Body factor and flat-band voltage from saturation voltages

Saturation voltages at two body biases determine the body factor γ and flat-band voltage VFB of a long-channel MOSFET, once its Fermi potential φF is fixed.

Model

Take an n-channel device with uniform acceptor density NA, constant mobility μ, and neither interface traps nor series resistance. Use the gradual-channel and depletion approximations with drift current alone. VGS and VDS refer to the source, and VSB ≥ 0 is the reverse source-body bias. Pin the strong-inversion band bending at φ + VSB + V, where φ = 2φF and V is the channel voltage relative to the source.

Gate charge minus local depletion charge gives the magnitude of the inversion charge per area:

Q(V) = Cox[VGS − VFB − φ − V − γ√(φ + VSB + V)].

Here γ = √(2qεsNA)/Cox, with elementary charge q, semiconductor permittivity εs and oxide capacitance per area Cox. Setting Q(0) = 0 defines the threshold VT = VFB + φ + γ√(φ + VSB). Take VGS > VT.

For width W and length L, the current is μ(W/L)∫Q dV from 0 to VDS, so the output conductance is μ(W/L)Q(VDS). It vanishes at the saturation voltage D = VDSsat, defined by Q(D) = 0. With u = √(φ + VSB + D),

VGS − D = VFB + φ + γu. (1)

Eliminating D gives u² + γu = VGS + VSB − VFB, whose positive root yields

D = VGS − VFB − φ + γ²/2 − γ√(VGS + VSB − VFB + γ²/4). (2)

Since Q decreases from Q(0) > 0, D is positive. Hence VGS − VT − D = γ[u − √(φ + VSB)] > 0 for γ > 0: saturation begins below VGS − VT.

Data

These readings, made for the exercise, represent a lateral 4H-SiC MOSFET at VGS = 15 V. Each marks where the output conductance extrapolates to zero and has an independent standard error σ = 0.02 V.

Reading 1: VSB = 0 V, D = 6.94 V
Reading 2: VSB = 10 V, D = 4.47 V
Reading 3: VSB = 5 V, D = 5.64 V

Assume Cox = 70 nF/cm², εs = 10ε₀ and φ = 3.0 V, which puts qφ below the compiled band gap of 3.26 eV (Deguchi 2016). The inferred values belong to this model.

Inversion

Each reading fixes its own u, so (1) is linear in the unknowns. With Δ = u₂ − u₁,

γ = (D₁ − D₂)/Δ = 2.405 √V,
VFB = VGS − φ − D₁ − γu₁ = -2.52 V.

Consequently NA = γ²Cox²/(2qεs) = 9.99 × 10¹⁶ cm⁻³ and, at zero body bias, VT = 4.64 V. The overdrive of 10.36 V exceeds D₁ by 49%. For the unused third reading, (2) predicts 5.64 V, agreeing within σ.

The gap between the overdrive VGS − VT and the saturation voltage D narrows with body bias, from 3.42 V at VSB = 0 V to 1.38 V at 10 V. Both curves use the inferred γ and VFB, with VGS = 15 V and φ = 3.0 V. The curve for D passes through readings 1 and 2 by construction, so only reading 3 tests the model.

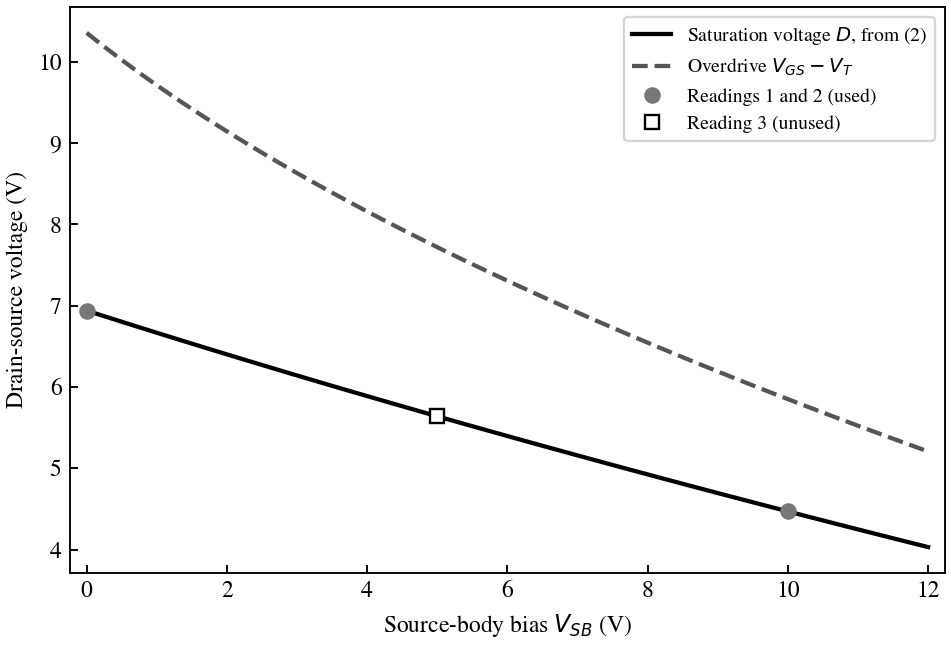

Error propagation

Differentiating (1) at fixed biases gives, to first order,

δVFB + uᵢδγ = −nᵢeᵢ,

where nᵢ = 1 + γ/(2uᵢ) and eᵢ = δDᵢ + δφ. Solving for readings 1 and 2,

δγ = (n₁e₁ − n₂e₂)/Δ,
δVFB = (u₁n₂e₂ − u₂n₁e₁)/Δ.

At fixed φ the independent errors add in quadrature:

σ(γ) = σ√(n₁² + n₂²)/Δ = 0.037 √V,
σ(VFB) = σ√(u₂²n₁² + u₁²n₂²)/Δ = 0.14 V.

The relative error of NA is 2σ(γ)/γ = 3.1%.

At zero body bias and fixed φ, δVT = δVFB + u₀δγ with u₀ = √φ. Each reading error moves γ and VFB oppositely, so their contributions partly cancel:

σ(VT) = σ√[(u₂ − u₀)²n₁² + (u₁ − u₀)²n₂²]/Δ = 0.075 V.

An error in φ enters both readings alike. Raising φ by 0.1 V shifts γ by (n₁ − n₂)δφ/Δ = 0.0091 √V and VFB by (u₁n₂ − u₂n₁)δφ/Δ = −0.17 V. The first shift is smaller than σ(γ), whereas the second exceeds σ(VFB) in magnitude, and averaging repeated readings does not reduce either.